\section*{Phase-accumulation model and the quantum defect}

\subsection*{Statement}

An electron with zero wave vector parallel to the surface is held between a crystal, which reflects it because its energy $E$ lies in a band gap, and the image potential, which reflects it because $E$ lies below the vacuum level $E_v$. Let $\phi_C$ and $\phi_B$ be the phases gained at the two reflections. Bound states obey
\begin{equation}
\phi_C(E)+\phi_B(E)=2\pi n ,\qquad 
\phi_B(E)=\pi\left[\sqrt{\frac{E_I}{E_v-E}}-1\right],
\label{eq:quant}
\end{equation}
where $E_I$ is one quarter of the Rydberg energy, $E_I=3.40$ eV. Equivalently,
\begin{equation}
E_n=E_v-\frac{E_I/4}{(n+a)^2},\qquad a=\frac12\left(1-\frac{\phi_C(E_n)}{\pi}\right),\qquad n=0,1,2,\dots
\label{eq:ryd}
\end{equation}
with $E_I/4=0.850$ eV. The quantum defect $a$ is counted here as added to $n$. Since $\phi_C$ is taken at $E_n$, equation \eqref{eq:ryd} is an implicit equation for the level. In an inverted gap $a$ is $1/2$ at the lower edge and tends to $0$ at the upper edge. The solution $n=0$ is the Shockley state, and $n\ge1$ are the image states.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The motion along the outward normal $z$ is one-dimensional, with the free-electron mass $m$ and time factor $e^{-iEt/\hbar}$. The crystal fills $z<0$.
\item For $z>0$ the potential is $E_v-B/z$ with $B=e^2/(16\pi\varepsilon_0)$, so the image plane coincides with the crystal edge.
\item The barrier phase is found by the WKB method for $E_I/(E_v-E)\gg1$. The model adopts the resulting formula at every $E<E_v$.
\item The crystal is described by two plane waves coupled by one Fourier component $V_g>0$ of its potential. Its phase $\phi_C$ is defined for plane waves in a flat strip of vanishing width at the edge, at the mean crystal potential $V_0$. The model assigns the same phase to the waves of the image potential, when these are normalised to the value 1 at $z=0$.
\end{enumerate}

\subsection*{Proof: the barrier phase}

Write $\epsilon=E_v-E>0$. The local wave number is $k(z)=\sqrt{2m(B/z-\epsilon)}/\hbar$, and the turning point is $z_t=B/\epsilon$. With $z=z_t\sin^2\theta$,
\begin{equation}
W=\int_0^{z_t}k\,dz=\frac{\sqrt{2m\epsilon}}{\hbar}\,2z_t\int_0^{\pi/2}\cos^2\theta\,d\theta
=\frac{\pi}{2}\sqrt{\frac{E_I}{\epsilon}},\qquad E_I=\frac{2mB^2}{\hbar^2}.
\label{eq:W}
\end{equation}
Inserting $B$ gives $E_I=me^4/(128\pi^2\varepsilon_0^2\hbar^2)$, one quarter of the Rydberg energy.

WKB waves cannot be continued to $z=0$, where the potential is singular. For $z\ll z_t$, however, $\epsilon$ drops out against $B/z$, and the Schr\"odinger equation becomes $\psi''+(b/z)\psi=0$ with $b=2mB/\hbar^2$. In terms of $s=2\sqrt{bz}$ its solutions are $s$ times Bessel functions of order 1. The two travelling waves with value 1 at $z=0$ are
\begin{equation}
f_+=\frac{i\pi s}{2}H^{(1)}_1(s),\qquad f_-=f_+^*,
\end{equation}
because $H_1^{(1)}(s)\to-2i/(\pi s)$ for $s\to0$. For $s\gg1$ the asymptotic form of the Hankel function gives
\begin{equation}
f_\pm\to\sqrt{\frac{\pi s}{2}}\;e^{\pm i(s-\pi/4)} .
\label{eq:asym}
\end{equation}
Here $s$ equals the WKB phase $w(z)=\int_0^z k\,dz'$, and $\sqrt{s}\propto k^{-1/2}$ is the WKB amplitude. The ranges $s\gg1$ and $z\ll z_t$ overlap because $bz_t=E_I/\epsilon\gg1$ by premise 3.

The solution that decays beyond $z_t$ is, by the WKB connection formula at a linear turning point, proportional to $k^{-1/2}\cos(W-w-\pi/4)$. Splitting the cosine,
\begin{equation}
2\cos\left(W-w-\tfrac{\pi}{4}\right)=e^{-i(W-\pi/2)}e^{i(w-\pi/4)}+e^{i(W-\pi/2)}e^{-i(w-\pi/4)} .
\end{equation}
Comparison with \eqref{eq:asym} shows that the coefficient of the returning wave $f_-$, divided by that of the outgoing wave $f_+$, is $e^{i(2W-\pi)}$. Hence $\phi_B=2W-\pi$, which with \eqref{eq:W} is the barrier phase in \eqref{eq:quant}.

\subsection*{Proof: quantisation and the Rydberg form}

An outgoing wave $Af_+$ returns as $Ae^{i\phi_B}f_-$ and leaves the crystal as $Ae^{i(\phi_B+\phi_C)}f_+$. A stationary state requires this to equal $Af_+$, so $\phi_C+\phi_B=2\pi n$ with integer $n$. Inserting $\phi_B$,
\begin{equation}
\sqrt{\frac{E_I}{E_v-E_n}}=2n+1-\frac{\phi_C}{\pi}=2(n+a),
\end{equation}
and squaring gives \eqref{eq:ryd}. The left side is positive. With $0\le\phi_C\le\pi$, shown below, this excludes negative $n$.

As a check, a hard wall at $z=0$ demands $\psi(0)=0$. Since $f_\pm(0)=1$, this means $1+e^{i\phi_C}=0$, so $\phi_C=\pi$ and $a=0$. The levels $E_v-E_I/(4n^2)$, $n\ge1$, are then those of the radial s-wave equation of hydrogen with $e^2$ replaced by $e^2/4$, as they must be.

\subsection*{Proof: the crystal phase in an inverted gap}

Let $d$ be the layer spacing, $p=\pi/d$ and $E_p=\hbar^2p^2/2m$. The last atomic plane lies at $z=-d/2$, and the crystal potential is $V_0-2V_g\cos(2pz)$, with maxima at the atomic planes. Take $u=V_g/E_p<1$. In the gap the solution decaying into the crystal is
\begin{equation}
\psi=e^{qz}\cos(pz+\delta),\qquad q>0 .
\end{equation}
Its component $e^{i\delta}e^{(q+ip)z}/2$ is coupled to $e^{-i\delta}e^{(q-ip)z}/2$ by
\begin{equation}
\left[\frac{\hbar^2(p-iq)^2}{2m}+V_0-E\right]e^{i\delta}=V_g\,e^{-i\delta},
\end{equation}
and the second equation is the complex conjugate. Multiplying by $e^{-i\delta}$ and separating imaginary and real parts,
\begin{equation}
\frac{q}{p}=\frac{u}{2}\sin2\delta,\qquad
\kappa^2\equiv\frac{E-V_0}{E_p}=1-u\cos2\delta-\frac{u^2}{4}\sin^22\delta .
\label{eq:gap}
\end{equation}
The condition $q>0$ selects $0<\delta<\pi/2$. There $d\kappa^2/d\delta=u\sin2\delta\,(2-u\cos2\delta)>0$, so $\delta$ runs once through the gap, from $E=V_0+E_p-V_g$ to $E=V_0+E_p+V_g$. At the lower edge $\psi=\cos pz$, which is odd about the atomic plane. This ordering is what is meant by an inverted gap.

In the strip the wave number is $\kappa p$, and
\begin{equation}
e^{-i\kappa pz}+e^{i\phi_C}e^{i\kappa pz}=2e^{i\phi_C/2}\cos(\kappa pz+\phi_C/2).
\end{equation}
Its logarithmic derivative at $z=0$, $-\kappa p\tan(\phi_C/2)$, must equal that of the crystal wave, $q-p\tan\delta$. With \eqref{eq:gap},
\begin{equation}
\tan\frac{\phi_C}{2}=\frac{\tan\delta\,(1-u\cos^2\delta)}{\kappa}.
\label{eq:phic}
\end{equation}
The right side is zero at $\delta=0$, positive inside the gap, and grows without bound as $\delta\to\pi/2$. So $\phi_C$ goes from $0$ to $\pi$ and stays between these values, and $a$ goes from $1/2$ to $0$.

\subsection*{Proof: $n=0$ is the Shockley state}

Replace the image potential by a step up to $E_v$, behind which $\psi\propto e^{-\gamma z}$. Matching at the step gives $\phi_B=-2\arctan[\gamma/(\kappa p)]$, which lies between $-\pi$ and $0$. The sum $\phi_C+\phi_B$ then lies between $-\pi$ and $\pi$, so $n=0$ is the one possible value. The state $n=0$ thus needs no image potential, whereas the states $n\ge1$ do not occur with this step.

With the image potential restored, $0<a\le1/2$ gives
\begin{equation}
E_v-E_0\ge E_I .
\label{eq:bound}
\end{equation}
If the lower gap edge lies more than $E_I$ below $E_v$ and $E_v$ lies in the gap, then $\phi_C+\phi_B$ is negative at the lower edge and grows without bound as $E\to E_v$. By continuity every $n\ge0$ then has a solution.

\subsection*{Illustration: Pd(111)}

The compiled work function of Pd(111) is $\Phi=5.67$ eV (Patra 2017), and $E_v=E_F+\Phi$, with $E_F$ the Fermi level. By \eqref{eq:bound}, the model places the Shockley state of an inverted gap on this surface at most $2.27$ eV above $E_F$.

A definite level requires gap parameters. Assumed are a layer spacing $d=2.25$ \AA, a Fourier component $V_g=3$ eV and a lower gap edge $0.5$ eV above $E_F$. Then $E_p=7.43$ eV and $u=0.404$. The upper edge lies $6.50$ eV above $E_F$, so the vacuum level is in the gap. Solving \eqref{eq:quant} with \eqref{eq:gap} and \eqref{eq:phic} for $\delta$ gives:

\begin{center}
\begin{tabular}{ccccc}
$n$ & $\phi_C/\pi$ & $a$ & $E_v-E_n$ (eV) & $E_n-E_F$ (eV)\\ \hline
0 & 0.152 & 0.424 & 4.73 & 0.935\\
1 & 0.649 & 0.175 & 0.615 & 5.05
\end{tabular}
\end{center}

The quantum defect is smaller for $n=1$ because $\phi_C$ is larger at the higher energy. In this model the Shockley state lies $0.935$ eV above the Fermi level and is therefore unoccupied in the ground state.

The total phase $\phi_C+\phi_B$ crosses 0 close to the lower gap edge, at the Shockley state, and reaches $2\pi$ only where $\phi_B$ rises steeply towards the vacuum level, at the first image state. The curves show the total phase and its two parts against energy within the gap, for $\Phi=5.67$ eV, $d=2.25$ Å, $V_g=3$ eV and a lower gap edge 0.5 eV above $E_F$.

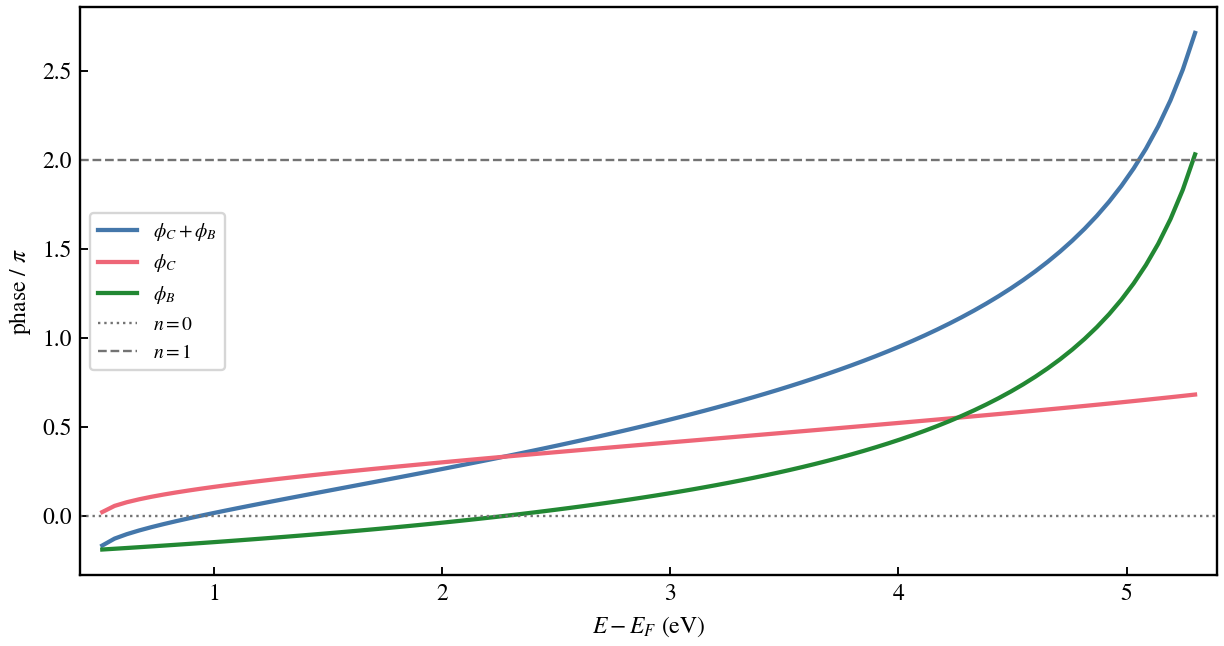

